# A Jahn–Teller trough from three level spacings

**Lecturer:** Here are three intervals above the ground level of a model of Na$_3$, made for the exercise and rounded as data are. The errors are independent standard deviations.

| Excitation | Interval (meV) |
|---|---|
| first radial, $D$ | 11.0 ± 0.1 |
| first pseudorotational, $\Delta_1$ | 0.54 ± 0.01 |
| second pseudorotational, $\Delta_2$ | 1.60 ± 0.03 |

Pseudorotation is the circulation of the triangle's distortion around a trough in the potential. Find the vibrational quantum, the coupling constant, and the trough's depth and radius.

**Student:** I distrust the data. A planar rotor has energies proportional to $m^2$ with integer $m$, so $\Delta_2/\Delta_1$ should be 4. Adding relative errors in quadrature, I get 2.96 ± 0.08.

**Lecturer:** Then examine your kinetic operator. Start from $-\sum_a(\hbar^2/2M_a)\nabla_a^2+H_{\rm el}(R)$, for nuclei of masses $M_a$ at positions $R$. Let the eigenstates $u_n$ of $H_{\rm el}$ be orthonormal, complete and twice differentiable in $R$. Make the Born–Huang expansion $\Psi=\sum_n\chi_n(R)u_n$ and define, integrating over the electrons,

$$\mathbf F^a_{mn}=\langle u_m|\nabla_a u_n\rangle,\qquad G^a_{mn}=\langle u_m|\nabla_a^2u_n\rangle .$$

Projection on the $u_m$ turns $\nabla_a^2$ into $\nabla_a^2+2\mathbf F^a\cdot\nabla_a+G^a$, acting on the column $\chi$. Differentiating the orthonormality relation shows that $\mathbf F^a$ is anti-Hermitian. Differentiating $\mathbf F^a$ and inserting the complete set gives

$$\nabla_a\cdot\mathbf F^a_{mn}=G^a_{mn}+\sum_l\langle\nabla_au_m|u_l\rangle\cdot\langle u_l|\nabla_au_n\rangle=G^a_{mn}-(\mathbf F^a\cdot\mathbf F^a)_{mn}.$$

So $G^a=\nabla_a\cdot\mathbf F^a+\mathbf F^a\cdot\mathbf F^a$, which completes a square:

$$\boxed{H=-\sum_a\frac{\hbar^2}{2M_a}\left(\nabla_a\mathbb 1+\mathbf F^a\right)^2+E(R)}$$

Here $E$ is the diagonal matrix of electronic energies. This dressed kinetic energy is minimal coupling to the Hermitian matrix potential $\mathbf A^a=i\hbar\mathbf F^a$, with kinetic momentum $\boldsymbol\Pi_a=-i\hbar\nabla_a-\mathbf A^a=-i\hbar(\nabla_a+\mathbf F^a)$.

**Student:** You needed completeness. How can you use that with a handful of states?

**Lecturer:** The $E\otimes e$ model takes the electronic space to be spanned by two fixed states, so its two eigenstates are complete. It keeps one degenerate harmonic vibration with linear coupling, and omits overall rotation, breathing, spin and nuclear exchange symmetry. Normalise the vibrational coordinates $\rho\cos\varphi$ and $\rho\sin\varphi$ so that the squared atomic displacements sum to $\rho^2$. The mass is then the given sodium mass, $M=$ 22.99 amu. With unknown $\omega$ and $\kappa>0$,

$$H_{\rm el}=\tfrac12M\omega^2\rho^2+\kappa\rho\begin{pmatrix}\cos\varphi&\sin\varphi\\ \sin\varphi&-\cos\varphi\end{pmatrix}.$$

For $\rho>0$ the eigenstates are $u_-=(-\sin\frac\varphi2,\cos\frac\varphi2)$ and $u_+=(\cos\frac\varphi2,\sin\frac\varphi2)$, with $E_\pm=\frac12M\omega^2\rho^2\pm\kappa\rho$. The lower sheet has a trough of radius $\rho_0=\kappa/M\omega^2$ and depth $E_{\rm JT}=\kappa^2/2M\omega^2$.

Since $\partial_\varphi u_\pm=\pm\frac12u_\mp$, the coupling is $\mathbf F=f\,\mathbf e_\varphi/\rho$ with $f=\frac i2\sigma_y$, the Pauli matrices referring to the order $(u_-,u_+)$. The dressed Laplacian is

$$\partial_\rho^2+\frac1\rho\partial_\rho+\frac1{\rho^2}(\partial_\varphi+f)^2 .$$

Both states change sign after a full turn. For $\Psi$ to be single-valued, $\chi$ must change sign too, so $\chi=\rho^{-1/2}g(\rho)e^{ij\varphi}$ with $j=\pm\frac12,\pm\frac32,\dots$

**Student:** That comes from your phases. Multiply both states by $e^{i\varphi/2}$, and my integer $m$ is back.

**Lecturer:** But then $f$ becomes $f+\frac i2$, and the operator contains $m+\frac12$ in place of $j$. The spectrum is unchanged. In either gauge, $-(\partial_\varphi+f)^2$ becomes $(j+\frac12\sigma_y)^2=j^2+j\sigma_y+\frac14$. The last term is $-f^2$, and it cancels the $-\frac14$ produced by the factor $\rho^{-1/2}$. The operator on $g$ is

$$H_j=-\frac{\hbar^2}{2M}\frac{d^2}{d\rho^2}+\frac{\hbar^2(j^2+j\sigma_y)}{2M\rho^2}+\tfrac12M\omega^2\rho^2-\kappa\rho\,\sigma_z .$$

**Student:** Those are still two coupled equations, and I need something to invert.

**Lecturer:** Define

$$B=\frac{\hbar^2}{2M\rho_0^2},\qquad \varepsilon=\frac{B}{\hbar\omega}=\frac{\hbar\omega}{4E_{\rm JT}},$$

and take $\varepsilon\ll1$ as a premise. Treat $\xi=\rho-\rho_0$ on the lower sheet as an oscillator coordinate on the whole line, with quantum number $v$ and $\langle\xi^2\rangle=2\varepsilon\rho_0^2(v+\frac12)$. Averaging the centrifugal term $Bj^2(1-2\xi/\rho_0+3\xi^2/\rho_0^2-\dots)$ gives, through order $\varepsilon^2$,

$$E_{vj}=-E_{\rm JT}+\hbar\omega\left[v+\tfrac12+\varepsilon j^2+6\varepsilon^2j^2\left(v+\tfrac12\right)\right].$$

The off-diagonal element, of size $B|j|$, acts across the gap $4E_{\rm JT}$ and shifts a level by $-\hbar\omega\varepsilon^3j^2$ at leading order. The term linear in $\xi$, taken to second order, and the quartic term also start at $\varepsilon^3$. Through $\varepsilon^2$, therefore,

$$D=\hbar\omega\left(1+\tfrac32\varepsilon^2\right),\qquad \Delta_1=2\hbar\omega(\varepsilon+3\varepsilon^2),\qquad \Delta_2=3\Delta_1 .$$

Your ratio agrees with 3 within its error and lies more than ten standard deviations from 4.

**Student:** Then $\Delta_2$ can serve as a check, leaving two data for two unknowns. The ratio $r=\Delta_1/D$ obeys $(6-\frac32r)\varepsilon^2+2\varepsilon-r=0$, whose positive root is

$$\varepsilon=\frac{r}{1+\sqrt{1+6r-\frac32r^2}} .$$

That gives $\varepsilon=$ 0.0230, and the rest follows:

$$\hbar\omega=\frac{D}{1+\frac32\varepsilon^2},\quad E_{\rm JT}=\frac{\hbar\omega}{4\varepsilon},\quad \rho_0=\frac{\hbar}{\sqrt{2M\hbar\omega\,\varepsilon}},\quad \kappa=\frac{2E_{\rm JT}}{\rho_0}.$$

But $\hbar\omega$ and $\varepsilon$ share a datum, so I cannot treat their errors as independent.

**Lecturer:** Go back to the data. To first order, their relative changes are

$$\frac{\delta D}{D}=\frac{\delta\omega}{\omega}+\alpha\frac{\delta\varepsilon}{\varepsilon},\qquad \frac{\delta\Delta_1}{\Delta_1}=\frac{\delta\omega}{\omega}+\beta\frac{\delta\varepsilon}{\varepsilon},$$

where $\alpha=3\varepsilon^2/(1+\frac32\varepsilon^2)$ and $\beta=(1+6\varepsilon)/(1+3\varepsilon)$. Subtracting isolates $\delta\varepsilon$. At fixed $M$, each wanted quantity has the form $X\propto\omega^p\varepsilon^s$, so

$$\frac{\delta X}{X}=(p-t)\frac{\delta D}{D}+t\,\frac{\delta\Delta_1}{\Delta_1},\qquad t=\frac{s-p\alpha}{\beta-\alpha}.$$

These two contributions are independent, and their variances add:

$$\left(\frac{\sigma_X}{X}\right)^2=(p-t)^2\left(\frac{\sigma_D}{D}\right)^2+t^2\left(\frac{\sigma_{\Delta_1}}{\Delta_1}\right)^2 .$$

The model's parameters come out as follows.

| $X$ | $p$ | $s$ | $t$ | Inferred value |
|---|---|---|---|---|
| $\hbar\omega$ | 1 | 0 | -0.001 | (10.99 ± 0.10) meV |
| $E_{\rm JT}$ | 1 | −1 | -0.942 | (119.6 ± 3.0) meV |
| $\rho_0$ | −1/2 | −1/2 | -0.470 | (0.600 ± 0.005) Å |
| $\kappa$ | 3/2 | −1/2 | -0.473 | (0.399 ± 0.008) eV/Å |

The depth is uncertain by 2.5%, more than either datum used. The reason shows at small $\varepsilon$, where $E_{\rm JT}\to D^2/2\Delta_1$ and the relative error of $D$ enters doubled.

The lower sheet falls from the degeneracy at $\rho=0$ to a trough 119.6 meV deep at $\rho_0=$ 0.600 Å, as this plot of $E_\pm=\frac12M\omega^2\rho^2\pm\kappa\rho$ with the inferred parameters shows for any $\varphi$. At that radius the upper sheet lies $4E_{\rm JT}=$ 478 meV higher. This gap is $1/\varepsilon=$ 43.5 times the vibrational quantum, consistent with our premise $\varepsilon\ll1$.

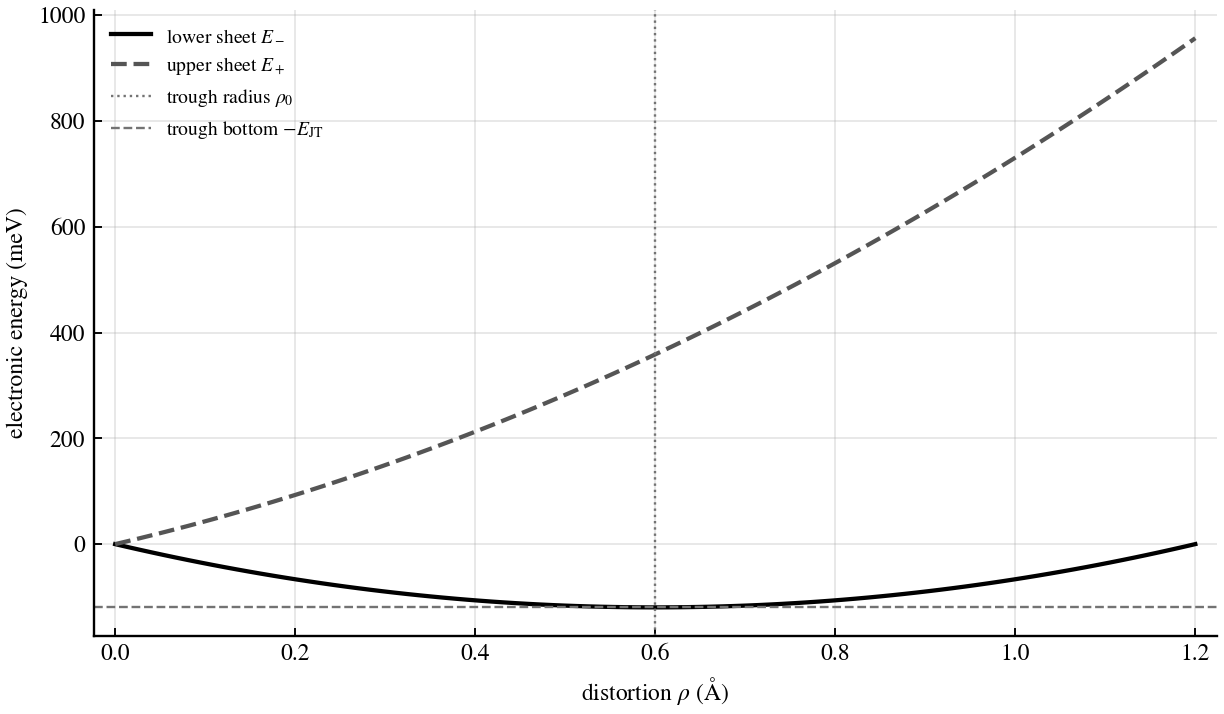

**Student:** Those error bars ignore the terms you cut off.

**Lecturer:** Then solve the model in the fixed electronic basis, which has no derivative couplings. In the combinations $(1,\pm i)/\sqrt2$, the coupling is $\kappa\rho e^{\pm i\varphi}$. It links planar oscillator states of angular momenta $j-\frac12$ and $j+\frac12$. For $j>0$, number these by increasing energy, $n=0,1,\dots$, and choose phases that make the couplings positive. The oscillator matrix elements of $\rho$ give a symmetric tridiagonal matrix,

$$\frac{H_{nn}}{\hbar\omega}=n+j+\tfrac12,\qquad \frac{H_{n,n+1}}{\hbar\omega}=\sqrt{\frac{n+1+j\,[1+(-1)^n]}{4\varepsilon}} .$$

Diagonalising with 50 states for each $j$ and the inferred parameters gives $D=$ 11.003 meV and $\Delta_1=$ 0.5406 meV. Each differs from its datum by less than a fifth of the error bar. It also gives $\Delta_2=$ 1.605 meV, within one standard deviation of the datum we left out of the inversion.

**Student:** So the data confirm the whole square, including $f^2$?

**Lecturer:** They do not resolve that term. Dropping it replaces $j^2$ by $j^2-\frac14$ in $E_{vj}$. Through order $\varepsilon^2$ this leaves $\Delta_1$ and $\Delta_2$ unchanged and lowers $D$ by $\frac32\varepsilon^2\hbar\omega=$ 0.0087 meV, which is less than its error.

The absolute ground energy does test it. Measured from $-E_{\rm JT}+\frac12\hbar\omega$, that energy would vanish through order $\varepsilon^2$ without $f^2$. With the whole square it is $\frac14B(1+3\varepsilon)=$ 0.0675 meV, and the diagonalisation in the fixed basis gives 0.0680 meV.